ETHANE PYROLYSIS: THE TERMINATING PAIR FIXES THE ORDER

1. Statement

Deuterated ethane, C₂D₆, decomposes in the gas phase by the following radical chain.

(1) C₂D₆ → 2 CD₃ (initiation)
(2) CD₃ + C₂D₆ → CD₄ + C₂D₅ (transfer)
(3) C₂D₅ → C₂D₄ + D (propagation)
(4) D + C₂D₆ → D₂ + C₂D₅ (propagation)
(5) D + C₂D₅ → C₂D₆ (termination)
(6) 2 C₂D₅ → C₄D₁₀ (termination)

Write E, R, X and M for the concentrations of C₂D₆, C₂D₅, D and CD₃, and r for the rate of formation of C₂D₄. When D atoms react with C₂D₆ far more often than with C₂D₅, the stationary chain obeys these laws.

Termination by (5) alone: r₅ = √(k₁k₃k₄/k₅) · E, first order.

Termination by (6) alone: r₆ = k₃ √(k₁/k₆) · √E, order one half.

Both terminations together: 1/r² = 1/r₅² + 1/r₆².

The deciding quantity is the ratio of the two termination rates, (6) over (5):

θ = (k₆/k₅)(R/X) = k₄k₆E/(k₃k₅), with R/X = k₄E/k₃.

The order n = d ln r/d ln E at fixed temperature is

n = 1/2 + 1/[2(1 + θ)].

It falls from 1 at θ → 0 to 1/2 at θ → ∞ and equals 3/4 at θ = 1. The changeover lies at the concentration E* = k₃k₅/(k₄k₆). There the radical ratio R/X equals k₅/k₆, so equal radical concentrations mark the changeover if k₅ = k₆.

Methane forms at the rate 2k₁E whichever pair terminates the chain. Its rate therefore measures initiation.

2. Conventions and premises

Concentrations are numbers of molecules per volume. Each step i has a rate vᵢ that counts reaction events per volume and time: v₁ = k₁E, v₂ = k₂ME, v₃ = k₃R, v₄ = k₄XE, v₅ = k₅XR, v₆ = k₆R². One event of (1) makes two radicals, and one event of (5) or (6) removes two. Step (6) thus lowers R at the rate 2k₆R². If a rate constant k₆′ is defined by a loss k₆′R² instead, then k₆ = k₆′/2 must be inserted in the formulas.

The gas is uniform and isothermal. The six steps run in the written direction, and no other reaction makes or removes the species followed here. E is held at its stated value, and the rate constants do not depend on E. The radical concentrations are stationary.

3. A model case at 870 K

The rate constants below are assumed parameters of a model gas that follows the scheme, and the results are those of the model:

k₁ = 3 × 10⁻⁶ s⁻¹
k₃ = 2000 s⁻¹
k₄ = 6 × 10⁻¹³ cm³ s⁻¹
k₅ = 6 × 10⁻¹¹ cm³ s⁻¹
k₆ = 2 × 10⁻¹¹ cm³ s⁻¹

The gas is taken as pure and ideal, so E = p/(k_B T). The changeover concentration is E* = 1.00 × 10¹⁶ cm⁻³, which corresponds to a pressure p* = 120 Pa. The table compares this pressure with one below it and one above it. Rates are in cm⁻³ s⁻¹.

p (Pa) | R/X | θ | n | r | methane rate
10 | 0.250 | 0.0833 | 0.962 | 6.20 × 10¹² | 5.00 × 10⁹
120 | 3.00 | 1 | 3/4 | 5.48 × 10¹³ | 6.00 × 10¹⁰
10000 | 250 | 83.3 | 0.506 | 7.03 × 10¹⁴ | 5.00 × 10¹²

The methane rate grows in proportion to pressure through the whole table, while the order of ethylene formation drops. The two products thus carry different information: methane reports how often chains start, and ethylene also reports how they end.

The ethylene rate r leaves the first-order line r₅ and bends over to the half-order line r₆ as the pressure rises. All three are plotted against pressure for the model gas at 870 K, with the rate constants listed above. The two limiting lines cross at p* = 120 Pa, where r lies below both by a factor of √2.

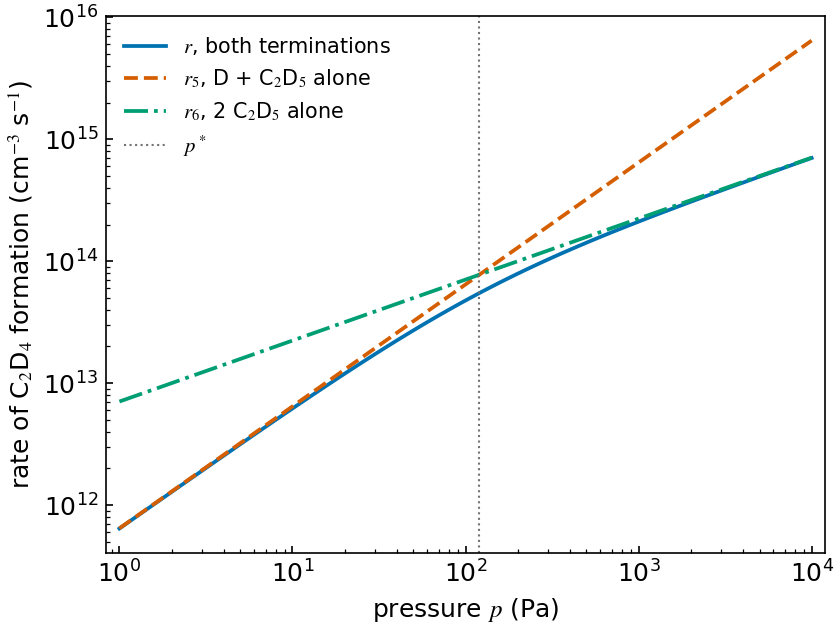

4. First derivation: balances of the radicals

Stationarity means that gain equals loss for each radical.

CD₃: 2k₁E = k₂ME (A1)
D: k₃R = k₄XE + k₅XR (A2)
C₂D₅: k₂ME + k₄XE = k₃R + k₅XR + 2k₆R² (A3)

The right side of (A1) is the rate of methane formation. This proves that methane forms at the rate 2k₁E.

Add the three balances. The terms k₂ME, k₃R and k₄XE occur once on each side and cancel. Half of what remains is

k₁E = k₅XR + k₆R². (A4)

Initiation events and termination events are equally frequent. The propagation steps change one radical into another and drop out of this count.

The balance (A2) fixes the ratio of the two carriers. With the abbreviation ε = k₅R/(k₄E), it gives

X = k₃R/[k₄E(1 + ε)]. (A5)

The number ε compares two fates of a D atom: capture by C₂D₅ and reaction with C₂D₆. Insertion of (A5) into (A4) yields an equation for R:

k₁E = R² { k₆ + k₃k₅/[k₄E(1 + ε)] }. (A6)

This equation has one positive solution. With c = k₅/(k₄E), the function R²/(1 + cR) has the derivative R(2 + cR)/(1 + cR)², which is positive. The right side of (A6) therefore rises steadily from zero without bound as R increases, and it passes the value k₁E once.

Next comes the size of ε. The term with k₆ in (A6) is not negative, so

k₁E ≥ k₃k₅R²/[k₄E(1 + ε)].

Multiply by k₅(1 + ε)/(k₃k₄E). The result is

ε² ≤ κ(1 + ε), with κ = k₁k₅/(k₃k₄). (A7)

Solving the quadratic inequality gives ε ≤ κ/2 + √(κ + κ²/4). The bound does not contain E. If κ ≪ 1, then ε ≪ 1 at every concentration, and the condition named in the statement is met. In the model case κ is 1.50 × 10⁻⁷ and the bound on ε is 3.87 × 10⁻⁴.

Now set 1 + ε to 1. Equation (A5) becomes R/X = k₄E/k₃, and (A6) becomes

R² = k₁E/[k₆ + k₃k₅/(k₄E)]. (A8)

Ethylene forms in step (3), so r = k₃R. Taking the reciprocal of r² gives

1/r² = k₅/(k₁k₃k₄E²) + k₆/(k₁k₃²E). (A9)

The first term is 1/r₅² and the second is 1/r₆². If k₆ = 0, the first term remains and r = r₅. If k₅ = 0, the second remains and r = r₆. This is the combined law together with both of its limits.

The replacement of 1 + ε by 1 has a definite cost. Let q = k₃k₅/(k₄E). The value of R² from (A6), divided by the value from (A8), is

(k₆ + q)/[k₆ + q/(1 + ε)],

which lies between 1 and 1 + ε. The closed formula for r is therefore never above the solution of the full balances, and the full solution exceeds it by a factor of at most √(1 + ε). In the model case this excess is at most 0.019 % at any pressure.

For the order, write (A9) with E* as

r² = (k₁k₃²/k₆) E²/(E + E*).

Half the logarithmic derivative with respect to E is

n = 1 − E/[2(E + E*)] = 1/2 + E*/[2(E + E*)].

With θ = E/E* this is the stated order. The origin of the first-order law is also visible. The initiation rate contributes one power of E to R², and the ratio R/X contributes a second power when D takes part in termination. The square root turns these two powers into one. When two C₂D₅ terminate, the second power is absent and the square root leaves one half.

5. Second derivation: the life of one carrier

This route follows a single chain carrier from its birth to its end and counts the ethylene molecules it leaves behind. A carrier is the free valence that passes from radical to radical.

Births. Each event of (1) releases two CD₃, and each of them turns into C₂D₅ by (2). Carriers therefore enter the C₂D₅ state at the rate 2k₁E per volume. Each leaves one CD₄ on entry, so methane forms at the rate 2k₁E.

Fates. A carrier in the state C₂D₅ has three exits, with these chances per unit time:

decomposition to C₂D₄ and D: k₃
capture by a D atom: k₅X
combination with another C₂D₅: 2k₆R

The factor 2 in the last line arises because k₆R² events per volume and time remove 2k₆R² radicals from a population R. A carrier in the state D has two exits: return to C₂D₅ with the chance k₄E per unit time, and capture by C₂D₅ with the chance k₅R.

For exits with constant chances per unit time, the probability of a given exit is its share of the total. The probabilities of continuing are

a = k₃/(k₃ + k₅X + 2k₆R) from C₂D₅,
b = k₄E/(k₄E + k₅R) from D. (B1)

Yield of a carrier. The first ethylene appears with probability a. Each further one requires a return from D and another decomposition, with probability ab. At least m ethylene molecules thus appear with probability a(ab)^(m−1). The sum of these probabilities over m = 1, 2, 3, … is the mean number of ethylene molecules per carrier:

N = a/(1 − ab). (B2)

The rate of ethylene formation is births times yield:

r = 2k₁E N. (B3)

Populations. In a stationary state the number of carriers in a given state equals the birth rate times the mean total time that a carrier spends in that state (Little's law). A carrier makes on average 1/(1 − ab) = N/a visits to C₂D₅. Each lasts 1/(k₃ + k₅X + 2k₆R) = a/k₃ on average. The total is N/k₃, so

R = 2k₁E N/k₃ = r/k₃. (B4)

A carrier visits the state D once for each ethylene molecule, hence N times on average. Each visit lasts 1/(k₄E + k₅R) = b/(k₄E) on average, so

X = 2k₁E N b/(k₄E) = r b/(k₄E). (B5)

Closing the loop. The yield depends on R and X, and these depend on the yield. From (B2),

1/N = 1/a − b = (k₅X + 2k₆R)/k₃ + (1 − b).

The definition of b gives 1 − b = b k₅R/(k₄E). Substitute this, (B4) and (B5):

1/N = b k₅r/(k₃k₄E) + 2k₆r/k₃² + b k₅r/(k₃k₄E)
= 2r [ k₆/k₃² + b k₅/(k₃k₄E) ]. (B6)

The two terms with k₅ are equal because each event of (5) ends one carrier in the state D and one in the state C₂D₅. By (B3), 1/N is also 2k₁E/r. Hence

r² [ k₆/k₃² + b k₅/(k₃k₄E) ] = k₁E. (B7)

When a D atom reacts with C₂D₆ far more often than with C₂D₅, b tends to 1. Division of (B7) by k₁E r² then gives

1/r² = k₆/(k₁k₃²E) + k₅/(k₁k₃k₄E²) = 1/r₆² + 1/r₅².

In the same limit (B4) and (B5) give R/X = k₄E/k₃.

Order. The two terms in the bracket of (B7) are proportional to the numbers of carriers ended by (6) and by (5). With b = 1, the share ended by (5) is

f₅ = [k₅/(k₃k₄E)]/[k₆/k₃² + k₅/(k₃k₄E)] = 1/(1 + θ).

As E rises, the term with k₅ falls as 1/E, so the logarithm of the bracket has the slope −f₅ against ln E. The logarithm of (B7) then gives 2n − f₅ = 1, or

n = (1 + f₅)/2. (B8)

The order is one half plus half the share of carriers that end by the mixed pair D + C₂D₅. This is the stated order in terms of chain endings.

In the model case the mean yield N is 1240 ethylene molecules per carrier at 10 Pa and 141 at 10000 Pa.

6. What each route assumes

Both routes use the premises of section 2. Both also take the limit in which a D atom seldom meets C₂D₅ before it meets C₂D₆. By (A7), κ ≪ 1 is sufficient for this limit.

The first route treats concentrations as continuous quantities that obey rate equations, and it sets gain equal to loss for every radical. It needs no statement about the history of an individual radical. It yields the uniqueness of the stationary state and a bound on the error of the closed formula.

The second route treats reaction as a random process. It assumes that the chance of each exit depends on the present state of the carrier and not on its past. It also assumes that the surrounding radicals act through their mean concentrations, so that correlations between carriers are left out. Little's law requires a stationary population and a finite mean lifetime. The lifetime is finite because ab < 1 when at least one termination constant is positive. This route yields the chain yield N and the meaning of the order as a share of endings.

The premise that rate constants do not depend on E enters when the order is formed. Suppose that k₃ alone varies with E, with the slope s = d ln k₃/d ln E. The combined law gives ∂ ln r/∂ ln k₃ = 1 − f₅/2, so the order becomes

n = (1 + f₅)/2 + (1 − f₅/2)s.

The added term is s/2 when (5) terminates and s when (6) does. An order of one therefore identifies the pair D + C₂D₅ under the premise s = 0.

7. Use: finding the changeover from two products

Let m = 2k₁E be the methane rate. Multiplication of the combined law by m removes k₁:

m/r² = 2k₆/k₃² + [2k₅/(k₃k₄)] · (1/E).

A plot of m/r² against 1/E is a straight line. Its slope divided by its intercept is E*.

Take two made-up readings at 870 K.

E (cm⁻³) | m (cm⁻³ s⁻¹) | r (cm⁻³ s⁻¹)
2 × 10¹⁶ | 1.2 × 10¹¹ | 8.9 × 10¹³
2 × 10¹⁷ | 1.2 × 10¹² | 3.4 × 10¹⁴

Both methane rates give k₁ = m/(2E) = 3.00 × 10⁻⁶ s⁻¹. The values of m/r² are 1.51 × 10⁻¹⁷ and 1.04 × 10⁻¹⁷ cm³ s. The line through them has the slope 0.106 s and the intercept 9.85 × 10⁻¹⁸ cm³ s, so E* = 1.08 × 10¹⁶ cm⁻³. At the first reading θ = E/E* is 1.86, and the order there is 0.675. At the second reading θ is 18.6 and the order is 0.526. In both cases θ exceeds 1, so more chains end by (6) than by (5).